An electron in a periodic cell should attract its exchange-correlation hole through $1/r$. Two kernels compete: the nearest-image one, $1/(\text{distance to the closest copy})$, and the periodic Ewald one, corrected afterwards. The sketch cuts through a tetragonal cell; holes A and B are spheres, C is an ellipsoid of revolution, and none extends beyond its blue edge.

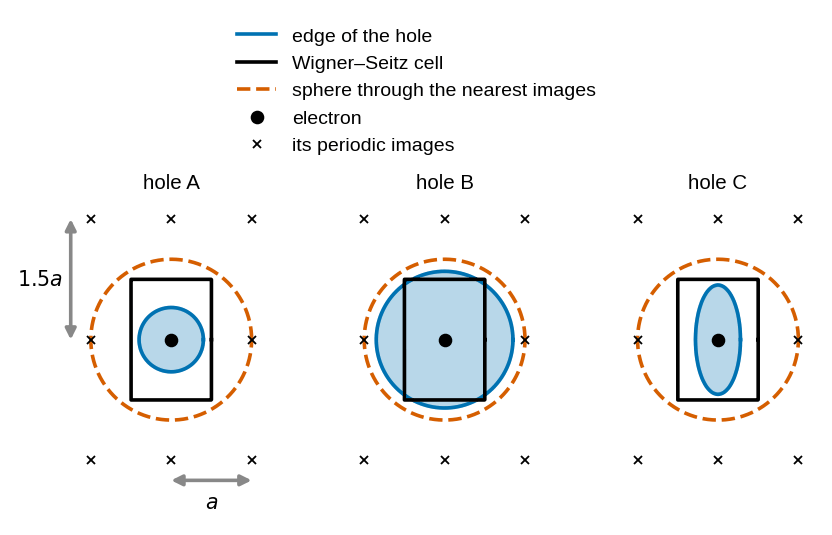

Read from the electron to the blue edge, to about $0.05a$:

| hole | sideways | upwards |
|---|---|---|
| A | $0.4a$ | $0.4a$ |
| B | $0.85a$ | $0.85a$ |
| C | $0.3a$ | $0.7a$ |

Compare each row with the black rectangle. Where the hole stays inside, the nearest-image kernel is exactly $1/r$, whatever the hole's shape. That settles C.

For B, follow the sideways radius on to the cross. The nearest-image kernel uses the short remaining gap instead of $0.85a$, so at that edge point it is between five and six times too strong.

Ewald rescues B. Averaged over any sphere inside the dashed one, its excess over $1/r$ is a constant, which drops out of the hole energy, plus $2\pi r^2/(3\Omega)$, with $\Omega$ the cell volume. For a known spherical hole this can be subtracted exactly. For C, direction matters and that correction generally fails. A suits both methods.